Question: How far is a BCS state from the states allowed by number superselection?

Take an aluminium grain in the BCS state, a superposition of different electron numbers. A number superselection rule admits the density matrices that commute with the number operator. If I measure the distance to those by relative entropy, how do I find the minimum, why can't symmetric operations raise it, and why should it grow logarithmically with size? I would like two independent derivations, with their assumptions.

Answer

Conventions and claims

Logarithms are natural and Hilbert spaces finite-dimensional. Write S(ρ) = −Tr ρ ln ρ and S(ρ‖σ) = Tr ρ(ln ρ − ln σ), which is infinite unless the support of ρ lies in that of σ. A finite or compact group G acts by unitaries U_g. With normalised Haar measure, the twirl is

𝒢[ρ] = ∫ dg U_g ρ U_g†.

An operator is invariant if it commutes with every U_g, as 𝒢[ρ] does. A channel Λ (completely positive and trace-preserving) is covariant if Λ(U_g ρ U_g†) = U_g Λ(ρ) U_g†. The relative entropy of asymmetry A(ρ) is the minimum of S(ρ‖σ) over invariant states σ. The claims are:

(1) A(ρ) = S(𝒢[ρ]) − S(ρ).

(2) A(Λ(ρ)) ≤ A(ρ) for covariant Λ.

(3) A(ρ) ≤ ln|G| for finite G.

(4) A(ψ^⊗N) − ½ ln(2πeNs²) → 0 as N → ∞.

In (4), U(1) acts as exp(iθn), where the charge n is an integer and adds over copies. The state ψ is pure, has charge variance s² > 0, and is gapless: its occupied charges are consecutive integers.

The U(1) twirl deletes matrix elements between different charges. A pure state with charge probabilities p_n thus becomes a mixture of orthogonal states with those weights, and (1) gives the Shannon entropy

A = H = −Σ p_n ln p_n.

For N copies, n is a sum of N independent charges, with mean μ and variance V = Ns².

Route 1: operator identities and Fourier analysis

Minimum. For invariant X, cyclicity of the trace gives Tr ρX = Tr 𝒢[ρ]X. Taking X as the projector on the kernel of an invariant σ shows that the support of σ contains either both supports, of ρ and of 𝒢[ρ], or neither. In the first case take X = ln σ on that support:

S(ρ‖σ) = −S(ρ) − Tr 𝒢[ρ] ln σ = S(𝒢[ρ]) − S(ρ) + S(𝒢[ρ]‖σ).

By Klein's inequality the last term is non-negative, and it vanishes at σ = 𝒢[ρ]. This proves (1).

Monotonicity. Covariance makes Λ(𝒢[ρ]) invariant, so the data-processing inequality gives (2):

A(Λ(ρ)) ≤ S(Λ(ρ)‖Λ(𝒢[ρ])) ≤ S(ρ‖𝒢[ρ]) = A(ρ).

Bound. For finite G the identity element contributes ρ/|G| to the twirl, so 𝒢[ρ] ≥ ρ/|G|. The logarithm is operator monotone, hence ln(𝒢[ρ] + ε) ≥ ln(ρ/|G| + ε) for ε > 0. Tracing with ρ and letting ε → 0 gives S(ρ‖𝒢[ρ]) ≤ ln|G|, which is (3).

Scaling. Define φ(t) = Σ p_n exp(it(n − μ)). We need two properties as V → ∞:

(i) φ(y/√V) → exp(−y²/2) for each y;

(ii) |φ(t)| ≤ exp(−cVt²) for |t| ≤ π, with fixed c > 0.

For copies, φ is the Nth power of φ₁ = 1 − s²t²/2 + O(t³). This gives (i), and (ii) near t = 0. On the rest of the interval |φ₁| < 1, since modulus 1 would require t times every difference of occupied charges to be a multiple of 2π. Continuity then completes (ii).

With x = (n − μ)/√V, Fourier inversion reads

√V p_n = (1/2π) ∫ φ(y/√V) exp(−ixy) dy, over |y| ≤ π√V.

By (i), (ii) and dominated convergence, this approaches exp(−x²/2)/√(2π) uniformly in n. Put γ_n = exp(−x²/2)/√(2πV). Since the mean of x² is 1,

H = ½ ln(2πeV) − D, where D = Σ p_n ln(p_n/γ_n).

The inequality ln r ≥ 1 − 1/r gives D ≥ 1 − Σ γ_n. This tends to 0, because the sum over all integers is a Riemann sum for a normalised Gaussian.

For an upper limit, split D at |x| = L. Inside, p_n/γ_n → 1 uniformly, so that part vanishes. Outside, √V p_n is bounded, so ln(p_n/γ_n) ≤ C(1 + x²) with fixed C. Now Σ p_n(1 + x²) = 2 equals the corresponding Gaussian integral, and its inner part converges to the inner Gaussian part. Its outer part therefore tends to the Gaussian tail, which vanishes as L → ∞. Hence D → 0, proving (4).

Route 2: a hidden label and coin counting

Write 𝒢[ρ] = Σ w_ℓ ρ_ℓ, where each ρ_ℓ is a rotated copy U_g ρ U_g†. For finite G use all elements, with w_ℓ = 1/|G|. For compact G, Carathéodory's theorem supplies a finite mixture. Store the label in a register R beside the system Q:

Ω = Σ w_ℓ |ℓ⟩⟨ℓ| ⊗ ρ_ℓ.

This is block diagonal, so S(Ω) = H(w) + S(ρ), with H(w) the Shannon entropy of the weights. The marginal Ω_R has entropy H(w), and Ω_Q = 𝒢[ρ]. The mutual information is therefore

I(R:Q) = S(Ω_R) + S(Ω_Q) − S(Ω) = S(𝒢[ρ]) − S(ρ).

Minimum. An invariant σ is equally far from every ρ_ℓ. Working block by block,

S(ρ‖σ) = Σ w_ℓ S(ρ_ℓ‖σ) = S(Ω‖Ω_R ⊗ σ) = I(R:Q) + S(Ω_Q‖σ).

The minimum lies at σ = Ω_Q. Thus A = I(R:Q), which is (1): asymmetry is the information the system holds about the rotation applied to it.

Monotonicity. A covariant Λ turns the ρ_ℓ into rotated copies of Λ(ρ) with mean 𝒢[Λ(ρ)], so the new mutual information is A(Λ(ρ)). By Stinespring's theorem, Λ is an isometry Q → Q′E followed by discarding E. The isometry preserves I, and strong subadditivity gives I(R:Q′) ≤ I(R:Q′E), proving (2).

Bound. The entropy of a mixture is at most H(w) + Σ w_ℓ S(ρ_ℓ). Hence I(R:Q) ≤ H(w), which is ln|G| for finite G, proving (3).

Scaling from above. Add to n an independent variable uniform on (−½, ½). The sum has differential entropy H and variance V + 1/12. A Gaussian maximises differential entropy at fixed variance, so

(5) H ≤ ½ ln[2πe(V + 1/12)].

Scaling from below. Choose adjacent occupied charges m and m + 1 of one copy, and q > 0 with q/2 below both their probabilities. Generate each copy's charge as follows: with probability q it is m plus a fair coin (0 or 1); otherwise it is drawn from the remaining weights. Let Y record everything except the coin outcomes, including the number K of coins. Given Y, the total n is a shifted binomial, so

H = ⟨h_K⟩ + I(n:Y),

where h_K is the entropy of the number of heads in K tosses and ⟨ ⟩ averages over K.

Let b_j be the probability of j heads, and z = (2j − K)/√K. Stirling's formula gives

−ln b_j = ½ ln(πK/2) + z²/2 + o(1),

uniformly for bounded z. Elsewhere b_j is below its central value, so −ln b_j ≥ ½ ln(πK/2) − o(1). Averaging over j and widening the range of z, whose variance is 1, gives h_K ≥ ½ ln(πeK/2) − o(1). By Chebyshev's inequality, K/N lies within any fixed margin of q except with probability O(1/N). Since h_K ≥ 0,

⟨h_K⟩ ≥ ½ ln(πeNq/2) − o(1).

Next let Z be the mean of n given Y. It is a function of Y, so I(n:Y) ≥ I(n:Z). The pair (Z, n − Z) is a sum of N independent, identically distributed pairs. Its components are uncorrelated, with variances N(s² − q/4) and Nq/4. After centring and division by √N, the central limit theorem makes them independent Gaussians in the limit. Mutual information is unchanged by this rescaling and is lower semicontinuous under weak convergence, so the Gaussian value bounds it:

I(n:Z) ≥ ½ ln(4s²/q) − o(1).

Adding the two bounds cancels q and leaves H ≥ ½ ln(2πeNs²) − o(1). Together with (5), this proves (4).

What each route assumes

Both use finite dimension, a normalised Haar measure and Klein's inequality. For (4), both take independent copies of a fixed pure state.

Route 1 uses data processing and operator monotonicity of the logarithm. Its scaling argument needs (i) and (ii), whether or not the factors are identical. For copies it suffices that the charge differences have greatest common divisor 1. If that divisor is d, relabelling the charges in steps of d leaves H unchanged and turns the asymptote into ½ ln(2πeNs²/d²).

Route 2 uses the theorems of Carathéodory and Stinespring, strong subadditivity and the mixing bound. Its lower bound needs identical copies, one adjacent pair of occupied charges, Stirling's formula, the central limit theorem and semicontinuity. Its upper bound (5) needs neither independence nor large N.

The BCS grain

The state is Π_k (u_k + v_k B_k†)|0⟩, where B_k† puts an electron pair in level k, and u_k, v_k are real with u_k² + v_k² = 1. The electron number N_e is even, so d = 2 and we let n count pairs. Each level is filled independently with probability v_k², giving

V = Σ u_k²v_k² = Var(N_e)/4.

The factors differ, so we use Route 1. Each obeys

|u_k² + v_k² exp(it)|² = 1 − 4u_k²v_k² sin²(t/2).

Hence |φ| ≤ exp[−V(1 − cos t)] ≤ exp[−(2/π²)Vt²] for |t| ≤ π, which is (ii). The logarithm of each centred factor is −u_k²v_k²[t²/2 + O(|t|³)], uniformly in k, which gives (i). As V → ∞, therefore,

A = ½ ln[πe Var(N_e)/2] + o(1).

Putting the electron variance straight into (4) would overshoot by ln 2.

For a model grain, assume levels ξ_k = (k + ½)δ, with integer k, measured from the Fermi energy. Within a pairing window |ξ_k| < E_D take v_k² = ½[1 − ξ_k/√(ξ_k² + Δ²)]; outside it, levels are full or empty. Then u_k²v_k² = Δ²/[4(ξ_k² + Δ²)] inside the window, and for δ ≪ Δ the sum becomes an integral:

V ≈ (Δ/2δ) arctan(E_D/Δ).

Assume a gap Δ = 0.2 meV and a spacing δ = 0.002 meV. Set E_D = k_B Θ_D = 36.9 meV, using aluminium's Debye temperature Θ_D = 428 K (compiled value, Wikipedia). The model then has Var(N_e) ≈ 313 and A ≈ 3.60 nats. Halving δ doubles V and adds ½ ln 2.

The limit E_D → ∞ allows a direct check. Levels ±ξ combine into the factor [ξ² + Δ² cos²(t/2)]/(ξ² + Δ²) of φ, and the product formula for cosh gives

φ(t) = cosh(a cos(t/2))/cosh a, with a = πΔ/δ.

Thus V = (a/4) tanh a, and the probability of j pairs above the mean is I₂ⱼ(a)/cosh a, where I₂ⱼ is the modified Bessel function of order 2j. Summing the entropy of this distribution gives:

Δ/δ = 1: H = 1.29423, against ½ ln(2πeV) = 1.29629

Δ/δ = 10: H = 2.44943, against ½ ln(2πeV) = 2.44945

Δ/δ = 100: H = 3.60074, against ½ ln(2πeV) = 3.60074

All three entropies obey (5), and their difference from the logarithmic law shrinks as Δ/δ grows.

The ratio Δ/δ runs along a logarithmic axis in the plot, which compares the exact H for E_D → ∞ with ½ ln(2πeV) and with the bound (5). Once Δ exceeds about δ, the exact entropy is indistinguishable from the logarithmic law, and the bound closes in on both from above. For Δ ≪ δ the pair number becomes sharp and H falls to zero, still below the bound, while the logarithmic law turns negative and no longer applies.

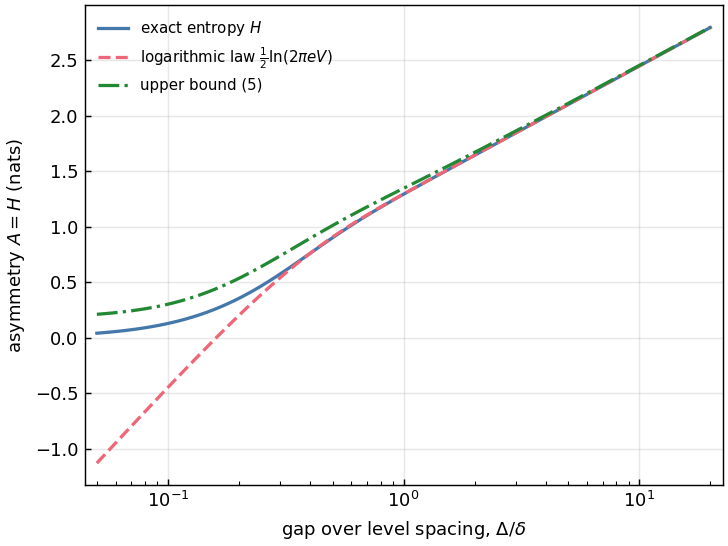

